Dear colleague,

For your wafer with its metal contact film, the curvature under equibiaxial film stress depends on the crystal through one number, the biaxial modulus $M_s$ that stands in the place of $E_s/(1-\nu_s)$ in Stoney's formula:
\begin{equation}
M_{001}=\frac{1}{s_{11}+s_{12}},\qquad
M_{111}=\frac{6}{4s_{11}+8s_{12}+s_{44}} .
\label{moduli}
\end{equation}
Below I derive both moduli, then follow the curvature through the limits of each parameter. Your gallium arsenide wafer enters as a model cubic crystal with assumed compliances, so the numbers are the model's.

\subsection*{Premises and conventions}

The $s_{ij}$ are compliances in the cube axes, and $s_{44}$ relates shear stress to engineering shear strain, which is twice the tensor strain. Wafer and film have thicknesses $h_s$ and $h_f$. The film is elastically isotropic in its plane, with biaxial modulus $M_f$. Its mismatch strain $\varepsilon_m$ is positive when a flat, rigid wafer would hold it in tension, at the stress $\sigma_m=M_f\varepsilon_m$. The curvature $\kappa$ is positive when the film side is concave. Strains and slopes are small, the bow is small compared with $h_s$, the faces are free of traction, and we look at points far from the rim compared with the total thickness.

\subsection*{Why both wafers bend spherically}

An equibiaxial stress $\sigma$ in a plane with unit normal $\mathbf n$ has the tensor $\sigma_{ij}=\sigma(\delta_{ij}-n_in_j)$. For (001) the strain is $(s_{11}+s_{12})\sigma$ along both in-plane cube axes, without shear. It is therefore the same in every in-plane direction, which gives $M_{001}$.

For (111) each diagonal stress component is $2\sigma/3$ and each off-diagonal one is $-\sigma/3$. The tensor strains are
\begin{equation}
\varepsilon_d=\tfrac23(s_{11}+2s_{12})\,\sigma,\qquad
\varepsilon_o=-\tfrac16 s_{44}\,\sigma .
\end{equation}
A unit vector $\mathbf a$ in the plane has $a_1+a_2+a_3=0$, so that $\sum_{i\neq j}a_ia_j=-1$. The strain along it is
\begin{equation}
\varepsilon_d-\varepsilon_o=\frac{4s_{11}+8s_{12}+s_{44}}{6}\,\sigma ,
\end{equation}
whatever the direction of $\mathbf a$. This gives $M_{111}$. The shear strain between $\mathbf a$ and $\mathbf n$ is proportional to $a_1+a_2+a_3$ and vanishes.

Now let the stress vary linearly with depth. The in-plane strain is then isotropic and linear in depth, so it satisfies compatibility and describes equal curvature in all directions. The stress depends on depth alone and has no out-of-plane component, so it also satisfies equilibrium and leaves the faces free.

\subsection*{Dimensional analysis}

The quantities $\kappa,h_s,h_f,M_f,s_{11},s_{12},s_{44},\varepsilon_m$ contain two independent dimensions, length and stress, and hence form six dimensionless groups. The derivation above collects the compliances into $M_s$, and linear elasticity makes $\kappa$ proportional to $\varepsilon_m$. What remains is
\begin{equation}
\kappa h_s=\varepsilon_m F(\eta,m),\qquad
\eta=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s}.
\end{equation}
To find $F$, measure $z$ from the interface towards the film. The stress is $M_s(\varepsilon_0-\kappa z)$ in the wafer and $M_f(\varepsilon_0-\kappa z+\varepsilon_m)$ in the film. Zero net force and zero net moment require
\begin{align}
(1+m\eta)\,\varepsilon_0+\tfrac12(1-m\eta^2)\,\kappa h_s&=-m\eta\,\varepsilon_m,\\
\tfrac12(1-m\eta^2)\,\varepsilon_0+\tfrac13(1+m\eta^3)\,\kappa h_s&=\tfrac12 m\eta^2\varepsilon_m .
\end{align}
Eliminating $\varepsilon_0$ gives
\begin{equation}
F=\frac{6m\eta(1+\eta)}{P},\qquad
P=1+4m\eta+6m\eta^2+4m\eta^3+m^2\eta^4 .
\label{full}
\end{equation}
Exchanging the roles of the two layers gives $\eta F(\eta,m)=F(1/\eta,1/m)$, so each thin-film result has a thick-film partner.

\subsection*{Thickness ratio}

For $\eta\to0$ at fixed $m$,
\begin{equation}
\kappa=\frac{6\sigma_m h_f}{M_s h_s^2}\left[1+(1-4m)\eta+(16m^2-10m)\eta^2+\dots\right].
\label{thin}
\end{equation}
The prefactor is Stoney's formula with the moduli of \eqref{moduli}. At $m=1/4$ the first correction cancels and $-\tfrac32\eta^2$ leads.

If you want the mean stress $\bar\sigma$ that the film carries after bending, the correction changes. The film's mean stress follows from the same two balances, and
\begin{equation}
\frac{\bar\sigma}{\sigma_m}=\frac{1+m\eta^3}{P},\qquad
\kappa=\frac{6\bar\sigma h_f}{M_sh_s^2}\,\frac{1+\eta}{1+m\eta^3}.
\end{equation}
Its leading correction factor is $1+\eta$, free of $m$. Please state which of the two stresses you report.

For $\eta\to\infty$ the exchange relation gives
\begin{equation}
\kappa=\frac{6\varepsilon_m M_s h_s}{M_f h_f^2}\left[1+\left(1-\frac4m\right)\frac1\eta+\dots\right].
\end{equation}
The leading forms for thin and thick films, $F=6m\eta$ and $F=6/(m\eta^2)$, meet at $\eta=m^{-2/3}$. For equal moduli $P=(1+\eta)^4$, so $F=6\eta/(1+\eta)^3$, with its maximum $8/9$ at $\eta=1/2$.

\subsection*{Modulus ratio}

At fixed $\eta$ the compliant and the stiff film give
\begin{align}
m\to0:\quad F&=6m\eta(1+\eta)\left[1-m(4\eta+6\eta^2+4\eta^3)+\dots\right],\\
m\to\infty:\quad F&=\frac{6(1+\eta)}{m\eta^3}\left[1-\frac{4+6\eta+4\eta^2}{m\eta^3}+\dots\right].
\end{align}
The leading terms meet at $m=\eta^{-2}$. There $F$ also has its maximum over $m$, and the curvature is
\begin{equation}
\kappa_{\max}=\frac{3\,\varepsilon_m}{2(h_s+h_f)} .
\end{equation}

A large $m$ splits the thickness crossover into several. With $\eta=x/m$ and $x$ fixed, $F\to6x/(1+4x)$ as $m\to\infty$: Stoney's line runs into a plateau $F=3/2$, and the two meet at $\eta=1/(4m)$. With $\eta=x\,m^{-1/3}$, $F\to6/(4+x^3)$: the plateau meets the decay $6/(m\eta^3)$ at $\eta=(4/m)^{1/3}$. That decay turns into $6/(m\eta^2)$ at $\eta=1$. For small $m$ the exchange relation places the crossovers at $\eta=1$, $(4m)^{-1/3}$ and $4/m$.

The curve for the stiff film flattens just below $F=3/2$ between its rise and its decay, while the curve for equal moduli has a single rounded peak. Plotted is the full $F$ of \eqref{full} against $\eta$, at fixed $m=400$ and $m=1$. The vertical lines mark $\eta=1/(4m)$ and $\eta=(4/m)^{1/3}$ for the stiff film, where its plateau meets the rise and the decay.

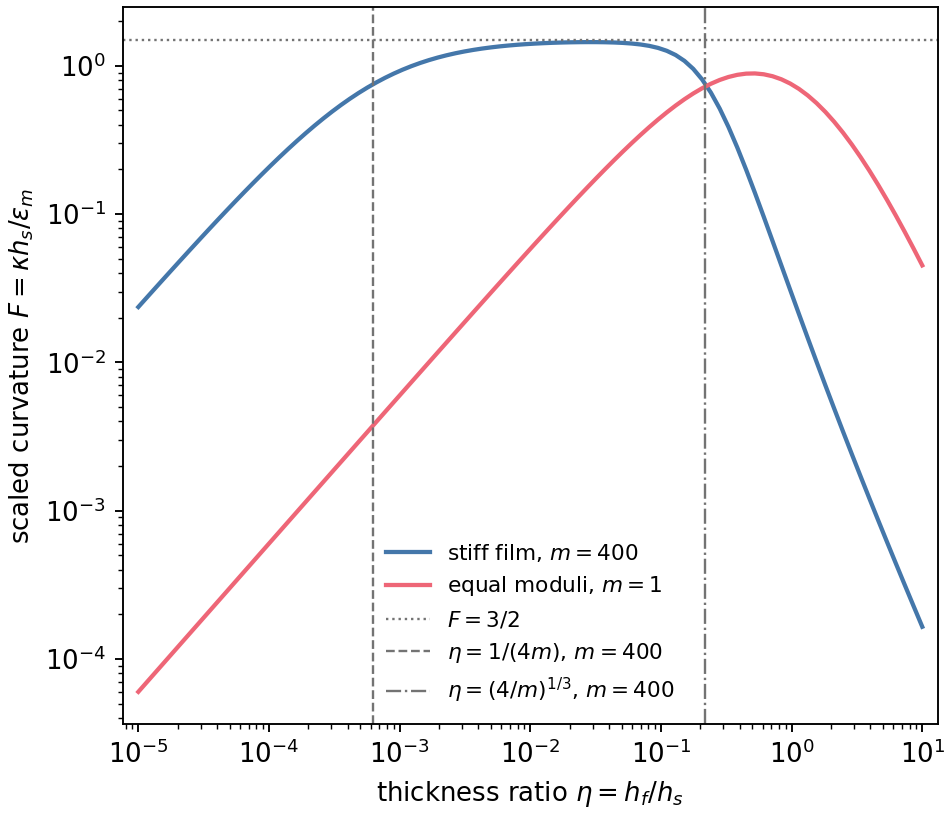

\subsection*{Anisotropy and Poisson ratio}

Define $\nu=-s_{12}/s_{11}$ and $A=2(s_{11}-s_{12})/s_{44}$, with $A=1$ for an isotropic crystal. A positive strain energy requires $-1<\nu<1/2$ and $A>0$. The modulus ratio is
\begin{equation}
r=\frac{M_{111}}{M_{001}}=\frac{3(1-\nu)A}{2(1-2\nu)A+1+\nu}
=\frac{(1+A_*)A}{A+A_*},\qquad
A_*=\frac{1+\nu}{2(1-2\nu)} .
\end{equation}
At fixed $\nu$ its regimes are
\begin{align}
A\to0:\quad r&=\frac{1+A_*}{A_*}\,A\left(1-\frac{A}{A_*}+\dots\right),\\
A\to1:\quad r&=1+\frac{1+\nu}{3(1-\nu)}(A-1)+\dots,\\
A\to\infty:\quad r&=(1+A_*)\left(1-\frac{A_*}{A}+\dots\right).
\end{align}
The outer two leading forms meet at $A=A_*$, where $r$ is half its upper limit. At fixed $A$ the ends of the range of $\nu$ give
\begin{align}
\nu\to\tfrac12:\quad r&=A\left[1+\tfrac43(1-A)(1-2\nu)+\dots\right],\\
\nu\to-1:\quad r&=1+\frac{A-1}{6A}(1+\nu)+\dots
\end{align}
The two terms of the denominator of $r$ are equal at $\nu=(2-A^{-1})/(4+A^{-1})$, which is the condition $A=A_*$ read along the other axis.

In the thin-film limit, with the same film on both wafers, $\kappa_{111}/\kappa_{001}=1/r$.

\subsection*{Mismatch strain and wafer size}

The curvature is linear in $\varepsilon_m$, and the wafer radius $R_w$ enters through the bow $w=\kappa R_w^2/2$. In the thin-film limit the linear solution reaches $w=h_s$ at
\begin{equation}
\varepsilon_m^{*}=\frac{M_s h_s^3}{3M_f h_f R_w^2} .
\end{equation}
For $\varepsilon_m\ll\varepsilon_m^*$ the premise of small bow holds. A mismatch near or above $\varepsilon_m^*$ lies outside this theory.

\subsection*{Numbers for the contact film}

Take a wafer 0.6 mm thick with a radius of 50 mm, and a film of 300 nm. The assumed compliances are $s_{11}=0.012$, $s_{12}=-0.004$ and $s_{44}=0.017$, all in GPa$^{-1}$. The assumed film modulus is $M_f=150$ GPa and the assumed mismatch strain is 0.20\%, hence $\sigma_m=300$ MPa. The (111) column uses the same crystal and film.

\begin{center}
\begin{tabular}{lcc}
 & (001) & (111)\\
\hline
$M_s$ (GPa) & 125 & 182\\
$m$ & 1.20 & 0.825\\
Stoney curvature (m$^{-1}$) & 0.0120 & 0.00825\\
Reduction of $\kappa$ by the full formula (\%) & 0.190 & 0.115\\
Bow from the full formula ($\mu$m) & 15.0 & 10.3\\
\end{tabular}
\end{center}

Both bows are below a tenth of the wafer thickness. For (001), $\varepsilon_m^*$ is 8\%.

The model has $\nu=0.333$, $A=1.88$ and $A_*=2$, so it lies just below the anisotropy crossover, at $A/A_*=0.941$. The modulus ratio is $r=1.45$. If you inserted $M_{001}$ when reducing data from the (111) wafer, the inferred film stress would be too low by 31.2\%. In this model that error exceeds the finite-thickness correction by more than a factor of 100.

How thick may the contact become before Stoney's formula misses the (001) curvature by 1\%? The first correction in \eqref{thin} gives $h_f=1\%\times h_s/(4m-1)$, or 1.58 $\mu$m; the full formula \eqref{full} gives 1.59 $\mu$m. The thin and thick asymptotes meet at $\eta=0.886$, and the curvature peaks at $\eta=0.461$. Your film has $\eta=0.0500\%$, deep in the thin-film regime, where the choice between the two moduli in \eqref{moduli} sets the stress you extract.

Yours sincerely,\\
Your theory colleague